Photoacid in a plasticized resist film: the one-cell free-volume model

Residual solvent adds free volume to a resist film, and a photoacid molecule moves when a large enough hole opens next to it. One cell with a fluctuating free volume turns these two statements into a closed formula for the diffusion coefficient. The model film stands for poly(hydroxystyrene) with 2 vol% residual solvent. Its parameters are assumed, so the numbers belong to the model and not to the material.

1. The general statement

Let f be the fractional free volume, that is, free volume divided by total volume. Let φ be the volume fraction of solvent in the film, solvent included. At fixed temperature the Fujita law, with a linear rise of f, reads

D = A exp(−B/f),  f = f₀ + βφ,

where A, B, f₀ and β do not depend on φ. Dividing D(φ) by D(0) cancels A:

ln[D(φ)/D(0)] = B/f₀ − B/f = B(f − f₀)/(f₀f)

ln[D(φ)/D(0)] = Bβφ / [f₀(f₀ + βφ)].

The model below has to produce this form and give A, B and β a meaning.

2. The model

The acid moves along a line of cells with spacing a. Four premises define the model.

• The acid attempts a hop at rate ν, to the left or to the right with equal probability.
• The target cell has a free volume v, drawn afresh at each attempt from the density p(v) = exp(−v/m)/m for v ≥ 0. The mean of this density is m.
• The hop succeeds if v ≥ v_h, where v_h is the hole volume that the acid needs.
• The mean total volume of a cell is v_c, so m = f v_c. Solvent changes f and leaves ν, a, v_h and v_c as they are.

A single random variable, the free volume of one cell, therefore decides each attempt.

3. Closed solution

The probability that an attempt succeeds is the tail of the density:

P = ∫ from v_h to ∞ of exp(−v/m)/m dv = exp(−v_h/m) = exp(−B/f),  with B = v_h/v_c.

Successful hops occur at rate νP/2 in each direction. The mean square displacement therefore grows as

d⟨x²⟩/dt = (νP/2) ⟨(x + a)² + (x − a)² − 2x²⟩ = νPa².

With the one-dimensional convention ⟨x²⟩ = 2Dt this gives

D = (νa²/2) exp(−B/f).

This is the Fujita form with A = νa²/2.

The solvent enters through f. Let the volumes of polymer and solvent add, and let each component bring its own fractional free volume, f₀ for the polymer and f_s for the solvent. Then

f = (1 − φ)f₀ + φf_s = f₀ + (f_s − f₀)φ,

so β = f_s − f₀. Both parts of the general statement now follow from the model without approximation, and so does the formula for ln[D(φ)/D(0)].

4. Numbers

Assumed parameters: f₀ = 0.03, f_s = 0.13, B = 0.8, a = 1 nm and ν = 10¹¹ s⁻¹. They apply at the bake temperature, and φ stays constant during the bake.

Step 1. The slope is β = 0.100. The free volume rises from f₀ = 0.03 to f = 0.0320.

Step 2. The general formula gives ln[D(φ)/D(0)] = 1.667, so D grows by a factor of 5.29.

Step 3. The hopping model gives the two coefficients separately:

D(0) = 0.131 nm²/s
D(φ) = 0.694 nm²/s

The logarithm of their ratio is 1.667, in agreement with step 2.

Step 4. For a bake of 60 s, the diffusion length √(2Dt) is 3.97 nm in the dry film and 9.13 nm in the film with solvent. Since the length goes as √D, it grows by the factor exp(λ/2) = 2.30, where λ = ln[D(φ)/D(0)].

Other solvent contents follow from the same formula:

φ = 1 vol%: λ = 0.860, D(φ)/D(0) = 2.36
φ = 2 vol%: λ = 1.67, D(φ)/D(0) = 5.29
φ = 4 vol%: λ = 3.14, D(φ)/D(0) = 23.0

5. The curvature in φ

For small φ the formula starts as λ ≈ Bβφ/f₀². The full result is this straight line multiplied by f₀/(f₀ + βφ). For β > 0 and φ > 0 that factor is below 1, so the straight line overestimates the effect of the solvent. At 2 vol% it gives λ = 1.78 instead of 1.67, and a ratio D(φ)/D(0) of 5.92 instead of 5.29.

The plot below shows λ against φ for the full formula and for the straight line, with f₀ = 0.03, β = 0.100 and B = 0.8 held fixed. Both start from zero with the same slope, and the full result then bends below the line, with a gap that widens as φ grows.

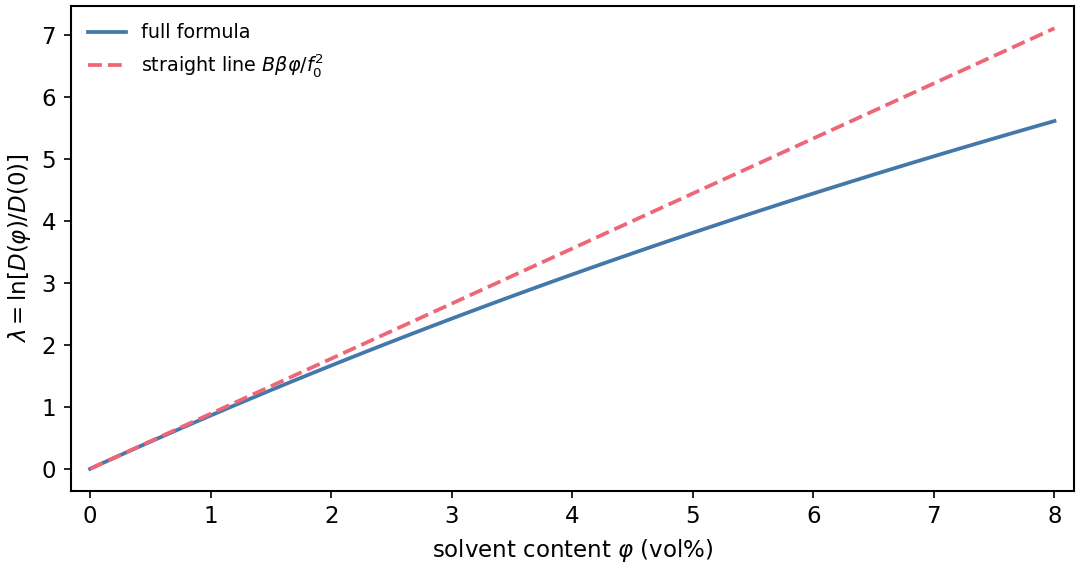

6. From a blur limit to a solvent limit

Suppose the diffusion length may grow by a factor g at most. Then λ = 2 ln g, and solving the general formula for φ gives

λf₀(f₀ + βφ) = Bβφ

φ = λf₀² / [β(B − λf₀)].

The denominator is positive for β > 0, because λ = B/f₀ − B/f is smaller than B/f₀. For g = 1.2 the model film may contain 0.416 vol% solvent.

7. Why one cell needs a reservoir

The exponential density can be derived from a film of N cells that share a fixed free volume S = Nfv_c. Let all divisions of S among the cells be equally likely. The set of divisions has a size proportional to S^(N−1). Those that give a chosen cell at least v_h become, after v_h is subtracted from that cell, all the divisions of S − v_h. Hence, for v_h < S,

P_N = (1 − v_h/S)^(N−1) = [1 − B/(Nf)]^(N−1).

As N → ∞ at fixed f, P_N → exp(−B/f). The other cells then act as a reservoir of free volume for the chosen one, and the one-cell model of section 2 describes this limit.

At finite N the logarithm of the diffusion ratio is

λ_N = (N − 1) ln{[1 − B/(Nf)] / [1 − B/(Nf₀)]}.

With the same parameters, and N the same in the dry and the plasticized film:

N = 100: λ_N = 2.225
N = 10000: λ_N = 1.671
Reservoir: λ = 1.667

The larger set of cells lies closer to the Fujita value.

8. Model and general statement side by side

A: prefactor of the law; in the model νa²/2, attempt rate times half the squared hop length.
B: constant in the exponent; in the model v_h/v_c, needed hole volume over cell volume.
β: rise of f per unit of φ; in the model f_s − f₀, the excess fractional free volume of the solvent over the polymer.

The ratio D(φ)/D(0) does not contain ν or a. Within these premises, a measured ratio at one known φ fixes one relation among B, β and f₀, and leaves the hop length and the attempt rate undetermined.